# Extrinsic cutoff frequency of a HEMT with access resistances and output conductance

## Premises and conventions

The small-signal circuit has three internal nodes: gate $g'$, drain $d'$ and source $s'$. Between them lie

- the capacitance $C_{gs}$ from $g'$ to $s'$ and the capacitance $C_{gd}$ from $g'$ to $d'$;
- the output conductance $g_{ds}$ from $d'$ to $s'$;
- a controlled current $g_m v_1$ flowing from $d'$ to $s'$, where $v_1=v_{g'}-v_{s'}$.

Resistances $R_g$, $R_d$ and $R_s$ join the internal nodes to the external gate, drain and source terminals. All elements are linear, lumped and independent of frequency, and the controlled current follows $v_1$ without delay. Both capacitances, both access resistances $R_s$ and $R_d$, and $g_m$ are positive; $g_{ds}\ge 0$. Pad capacitances and lead inductances are left out of the circuit.

Phasors vary as $e^{j\omega t}$, with $s=j\omega$ and $\omega=2\pi f>0$. The currents $i_g$ and $i_d$ are positive when they enter the gate and drain terminals. The external drain is short-circuited to the external source for the signal, while the dc bias is held. The current gain is $h_{21}=i_d/i_g$ under this condition.

The cutoff frequency is defined by the low-frequency asymptote of the gain:

$$f_T=\lim_{f\to0} f\,|h_{21}(f)| .\tag{1}$$

It is the frequency at which the line $|h_{21}|\propto 1/f$, continued from low frequency, reaches one.

Two sums shorten the algebra: $C=C_{gs}+C_{gd}$ and $R=R_s+R_d$.

## The intrinsic two-port

Let $v_2=v_{d'}-v_{s'}$. The gate current charges both capacitances, and the voltage across $C_{gd}$ is $v_1-v_2$. Kirchhoff's current law at $g'$ and $d'$ gives

$$i_g=sC\,v_1-sC_{gd}\,v_2,\tag{2}$$

$$i_d=(g_m-sC_{gd})\,v_1+(g_{ds}+sC_{gd})\,v_2 .\tag{3}$$

To eliminate $v_1$, multiply (3) by $sC$, multiply (2) by $g_m-sC_{gd}$, and subtract:

$$sC\,i_d-(g_m-sC_{gd})\,i_g=D\,v_2 ,\tag{4}$$

where $D$ is the determinant of the admittance matrix,

$$D=sC(g_{ds}+sC_{gd})+sC_{gd}(g_m-sC_{gd}).$$

The terms in $s^2$ combine to $C_{gd}(C-C_{gd})=C_{gd}C_{gs}$. Hence

$$D=sK+s^2P,\qquad K=Cg_{ds}+g_mC_{gd},\qquad P=C_{gs}C_{gd}.\tag{5}$$

## The external short circuit

Take the external source terminal as the zero of potential. The short circuit puts the external drain at zero too. The drain current flows through $R_d$ into $d'$, so $v_{d'}=-R_d i_d$. The sum of gate and drain currents leaves through $R_s$, so $v_{s'}=R_s(i_g+i_d)$. The difference is

$$v_2=-R\,i_d-R_s\,i_g .\tag{6}$$

The gate resistance $R_g$ appears in neither (2), (3) nor (6). It changes the voltage needed to drive a given $i_g$, but not the ratio $i_d/i_g$.

Insert (6) into (4) and collect the two currents:

$$(sC+RD)\,i_d=(g_m-sC_{gd}-R_sD)\,i_g .$$

With (5) this becomes

$$h_{21}=\frac{g_m-sB-s^2R_sP}{sA+s^2RP},\qquad A=C+RK,\qquad B=C_{gd}+R_sK .\tag{7}$$

The denominator at $s=j\omega$ has the imaginary part $\omega A>0$, so the division is allowed at every $\omega>0$. Equation (7) contains no expansion in frequency.

## The first-order result

The reciprocal of (7) is regular at $s=0$. Its numerator begins with $sA$ and its denominator with $g_m$, so

$$\frac1{h_{21}}=s\,\frac{A}{g_m}+O(s^2).\tag{8}$$

Therefore $\omega|h_{21}|\to g_m/A$ as $\omega\to0$, and definition (1) gives $1/(2\pi f_T)=A/g_m$. Writing out $A=C+R(Cg_{ds}+g_mC_{gd})$ yields

$$\boxed{\frac{1}{2\pi f_T}=\frac{C_{gs}+C_{gd}}{g_m}\,\bigl[1+(R_s+R_d)g_{ds}\bigr]+C_{gd}(R_s+R_d)}\tag{9}$$

The left side is a delay, denoted $\tau$ below. Setting $R_s=R_d=0$ leaves the intrinsic delay $C/g_m$. The access resistances add two terms: $CRg_{ds}/g_m$, which needs a finite output conductance, and $C_{gd}R$, which remains when $g_{ds}=0$.

If the gate width is scaled by a factor, with capacitances and conductances proportional to it and resistances inversely proportional to it, each term of (9) stays the same. Under that scaling $f_T$ is independent of width.

## The same delay from stored charge

In the limit $\omega\to0$ at fixed $v_1$, the gate current vanishes and (6) reduces to $v_2=-Ri_d$. Equation (3) reduces to $i_d=g_mv_1+g_{ds}v_2$. Together they give

$$i_d=\frac{g_mv_1}{1+Rg_{ds}},\qquad v_2=-\frac{Rg_mv_1}{1+Rg_{ds}} .$$

The gate charge is $q=Cv_1-C_{gd}v_2$. Its ratio to the drain current is

$$\frac{q}{i_d}=\frac{C(1+Rg_{ds})}{g_m}+C_{gd}R=\tau .\tag{10}$$

Since $i_g=sq$, this ratio is the delay in (9). It identifies the two access terms. The internal drain voltage moves opposite to the gate voltage. Through $g_{ds}$ this movement lowers the drain current obtained from a given $v_1$; through $C_{gd}$ it raises the gate charge that must be supplied.

## Intrinsic and terminal transconductance

The $g_m$ in (9) refers to the internal voltage $v_1$. Let $g_{mx}$ be the low-frequency ratio of $i_d$ to the external gate-source voltage under the same drain short circuit. That external voltage is $v_1+R_si_d$, because $R_g$ carries no current in this limit. With $v_1=i_d(1+Rg_{ds})/g_m$ it follows that

$$\frac1{g_{mx}}=\frac{1+Rg_{ds}}{g_m}+R_s .\tag{11}$$

Solving (11) for $(1+Rg_{ds})/g_m$ and inserting it into (9) gives an equivalent form:

$$\tau=\frac{C_{gs}+C_{gd}}{g_{mx}}-C_{gs}R_s+C_{gd}R_d .\tag{12}$$

## Finite frequency and the unity-gain crossing

Put $s=j\omega$ in (7) and take the squared magnitude:

$$|h_{21}|^2=\frac{(g_m+\omega^2R_sP)^2+\omega^2B^2}{\omega^2A^2+\omega^4R^2P^2}.\tag{13}$$

Multiplication by $\omega^2A^2/g_m^2$ and expansion in $\omega^2$ give

$$\left(\frac{f|h_{21}|}{f_T}\right)^2=1+\kappa\omega^2+O(\omega^4),\qquad
\kappa=\frac{2g_mR_sP+B^2}{g_m^2}-\frac{R^2P^2}{A^2}.\tag{14}$$

A value extrapolated from a finite frequency $f_0$ as $f_0|h_{21}(f_0)|$ thus has the relative deviation $\kappa(2\pi f_0)^2/2$ from $f_T$ to leading order.

The frequency $f_1$ at which the circuit itself has $|h_{21}|=1$ is a separate quantity. Setting (13) equal to one, with $x=\omega^2$, gives

$$ax^2+bx-g_m^2=0,\qquad a=P^2(R^2-R_s^2),\qquad b=A^2-B^2-2g_mR_sP .$$

Since $R_d>0$, the coefficient $a$ is positive. The product of the roots, $-g_m^2/a$, is negative, so there is one positive root and hence one crossing:

$$(2\pi f_1)^2=\frac{2g_m^2}{b+\sqrt{b^2+4ag_m^2}} .\tag{15}$$

## Illustration: an InAs-channel HEMT on InP

Consider a model of an InAs-channel HEMT on InP with gate length $L_g=$ 30 nm. The gate length enters through a charge-control premise: the mobile charge $Q$ under the gate moves at one velocity $v$ that does not depend on gate voltage. Then the channel current is $Qv/L_g$. If $C_i$ is the part of $C_{gs}$ that modulates this charge, differentiation at constant drain voltage gives

$$g_m=\frac{C_iv}{L_g},\qquad \frac{C_i}{g_m}=\frac{L_g}{v}.\tag{16}$$

The remaining part of $C_{gs}$ is a fringing capacitance $C_f$, so $C_{gs}=C_i+C_f$.

The assumed parameters of the model device are:

| Assumed parameter | Value |
|---|---|
| Velocity $v$ | 3 × 10⁵ m/s |
| Channel capacitance $C_i$ | 12 fF |
| Fringing capacitance $C_f$ | 8 fF |
| Gate-drain capacitance $C_{gd}$ | 4 fF |
| Output conductance $g_{ds}$ | 12 mS |
| Source resistance $R_s$ | 5 Ω |
| Drain resistance $R_d$ | 5 Ω |

Equation (16) gives $g_m=$ 120 mS, and the gate-source capacitance is 20 fF. With $C/g_m=L_g/v+(C_f+C_{gd})/g_m$, equation (9) splits into four delays:

| Contribution | Expression | Delay (ps) |
|---|---|---|
| Transit under the gate | $L_g/v$ | 0.100 |
| Fringing and gate-drain capacitance | $(C_f+C_{gd})/g_m$ | 0.100 |
| Output conductance with access resistance | $CRg_{ds}/g_m$ | 0.0240 |
| Gate-drain capacitance with access resistance | $C_{gd}R$ | 0.0400 |
| Sum | $\tau$ | 0.264 |

The extrinsic cutoff frequency is

$f_T=1/(2\pi\tau)=$ **603 GHz**.

Without access resistances the same intrinsic device would have $g_m/(2\pi C)=$ 796 GHz. The terminal transconductance from (11) is 69.8 mS, and (12) returns the same delay $\tau$.

The cutoff frequency falls as the total access resistance $R$ grows, even when $g_{ds}=0$. The curves show $f_T$ from (9) for $g_{ds}=0$ and for $g_{ds}=$ 12 mS, with $g_m$ and the capacitances held at the values of the model device. At its resistance $R=$ 10 Ω, the output conductance lowers $f_T$ from 663 GHz to 603 GHz.

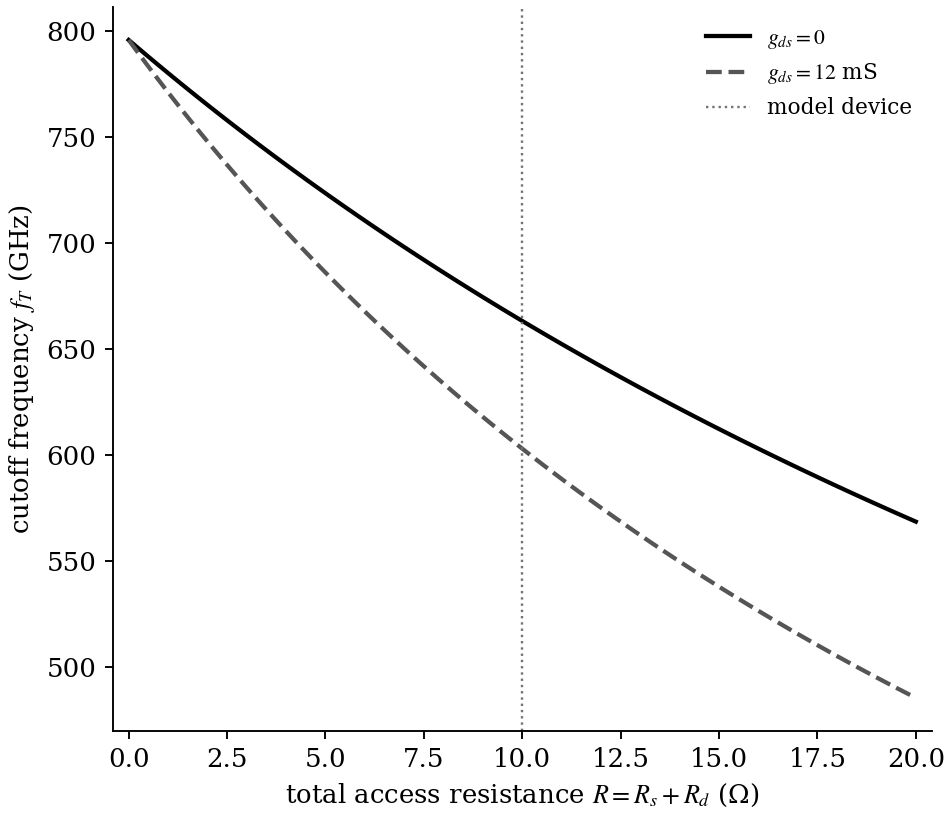

Extrapolation from $f_0=$ 50 GHz with the full gain (7) gives 603.2 GHz, against 602.9 GHz from (9). The unity-gain crossing (15) lies at 653 GHz, which is 8.4 % above $f_T$. These frequencies belong to the model with the assumed parameters in the table.